# Response of a rotating-polariser ellipsometer to source polarisation

**Premises.** Light passes from a lamp through a rotating polariser (azimuth $P$), off the sample and through a fixed analyser ($A$) to a linear detector. The polarisers are ideal, and azimuths run from p towards s. The sample is isotropic and non-depolarising, with $r_p/r_s=\tan\Psi\exp(i\Delta)$, $0<\Delta<\pi$.

For an unpolarised lamp,

$$I\propto|r_p\cos P\cos A+r_s\sin P\sin A|^2\propto1+\alpha\cos2P+\beta\sin2P,$$

$$\alpha=\frac{\tan^2\Psi-\tan^2A}{\tan^2\Psi+\tan^2A},\qquad \beta=\frac{2\tan\Psi\tan A\cos\Delta}{\tan^2\Psi+\tan^2A}.$$

With $\sigma=\operatorname{sgn}\tan A$, the instrument inverts these as

$$\tan\Psi=|\tan A|\sqrt{\frac{1+\alpha}{1-\alpha}},\qquad\cos\Delta=\frac{\sigma\beta}{\sqrt{1-\alpha^2}}.\tag{1}$$

**Polarised lamp.** Let a fraction $e$ of the light be linearly polarised at azimuth $t$. By Malus's law, $I$ is multiplied by $1+e\cos(2P-2t)$. Expand the product and divide by its mean $D$. The measured $2P$ coefficients are

$$\alpha'=\frac{\alpha+e\cos2t}{D},\qquad\beta'=\frac{\beta+e\sin2t}{D},\qquad D=1+\frac e2(\alpha\cos2t+\beta\sin2t).\tag{2}$$

The remaining terms form a $4P$ harmonic of relative amplitude

$$h=\frac{e\sqrt{\alpha^2+\beta^2}}{2D}.\tag{3}$$

**Question.** A xenon arc lamp has $e$ = 0.01, at an assumed azimuth $t$ = 30°. The analyser stands at 45°. A model sample has the assumed values $\Psi$ = 45° and $\Delta$ = 40°. How do $h$ and the errors $\delta\Psi$, $\delta\Delta$ (reported minus true) respond to each change, made singly?

- (a) $e$ doubles.
- (b) The lamp turns a quarter turn about the beam.
- (c) $A$ changes sign.
- (d) $\Delta$ falls to 15°.
- (e) $\Delta$ rises to 90°.

**Reasoning.** Here $\alpha=0$ and $\beta=\sigma\cos\Delta$. To first order in $e$, (2) gives $\delta\alpha=e\cos2t$ and $\delta\beta=e(1-\beta^2/2)\sin2t$. From (1), $\delta\Psi=\delta\alpha/2$ and $-\sin\Delta\,\delta\Delta=\sigma\,\delta\beta$. Hence, with angles in radians,

$$\delta\Psi=\frac e2\cos2t,\qquad\delta\Delta=-\frac{\sigma e\sin2t}{2}\left(\sin\Delta+\frac1{\sin\Delta}\right),\qquad h=\frac e2|\cos\Delta|.\tag{4}$$

At the start $\cos2t$ and $\sin2t$ are positive, so $\Psi$ reads high and $\Delta$ low. To this order:

- (a) All three quantities are linear in $e$ and double.
- (b) Both $\cos2t$ and $\sin2t$ change sign. Both errors reverse, and $h$ stays.
- (c) Reversing $\sigma$ reverses $\delta\Delta$, while $\delta\Psi$ and $h$ stay.
- (d) The bracket grows as $\sin\Delta$ falls, so $\delta\Delta$ becomes more negative. Also $h$ rises, and $\delta\Psi$ stays.
- (e) The bracket reaches its minimum of 2, so $|\delta\Delta|$ shrinks but remains finite. Now $h$ vanishes, and $\delta\Psi$ stays.

**Calculation.** The "full" columns insert (2) into (1) without expansion; $h$ comes from (3). Angle errors are in degrees.

| Case | $\delta\Psi$, (4) | $\delta\Psi$, full | $\delta\Delta$, (4) | $\delta\Delta$, full | $h$ (%) |
|---|---|---|---|---|---|
| start | 0.143 | 0.143 | -0.545 | -0.548 | 0.382 |
| (a) | 0.286 | 0.285 | -1.091 | -1.100 | 0.761 |
| (b) | -0.143 | -0.144 | 0.545 | 0.543 | 0.384 |
| (c) | 0.143 | 0.144 | 0.545 | 0.543 | 0.384 |
| (d) | 0.143 | 0.143 | -1.023 | -1.058 | 0.481 |
| (e) | 0.143 | 0.143 | -0.496 | -0.496 | 0 |

Every predicted sign holds, and (4) matches each full angle error within 5 percent.

The first-order error $\delta\Delta$ from (4) is compared with the full result as the true $\Delta$ varies, for $A$ = ±45° with $e$ = 0.01, $t$ = 30° and $\Psi$ = 45°. The two agree closely around $\Delta=\pi/2$, where $|\delta\Delta|$ has its minimum of about 0.50°, and separate as $\Delta$ approaches 0 or $\pi$, where the error grows. Reversing $A$ mirrors the first-order curve exactly and the full curve only approximately.

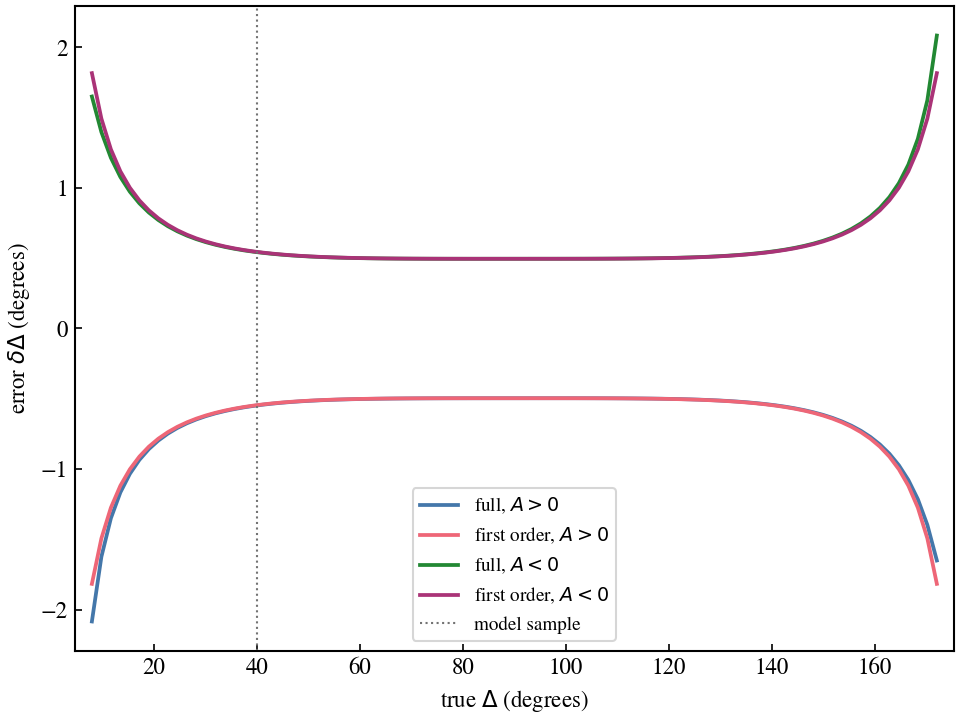

**Consequences.** For this sample, averaging the readings at $\pm A$ cancels the first-order error in $\Delta$, leaving −0.0021°. The error in $\Psi$ survives at 0.143°.

An unpolarised lamp gives no $4P$ term, so under the premises a nonzero $h$ reveals the fault. A zero $h$ does not exclude it: in (e), $\alpha=\beta=0$ removes the harmonic while both errors persist.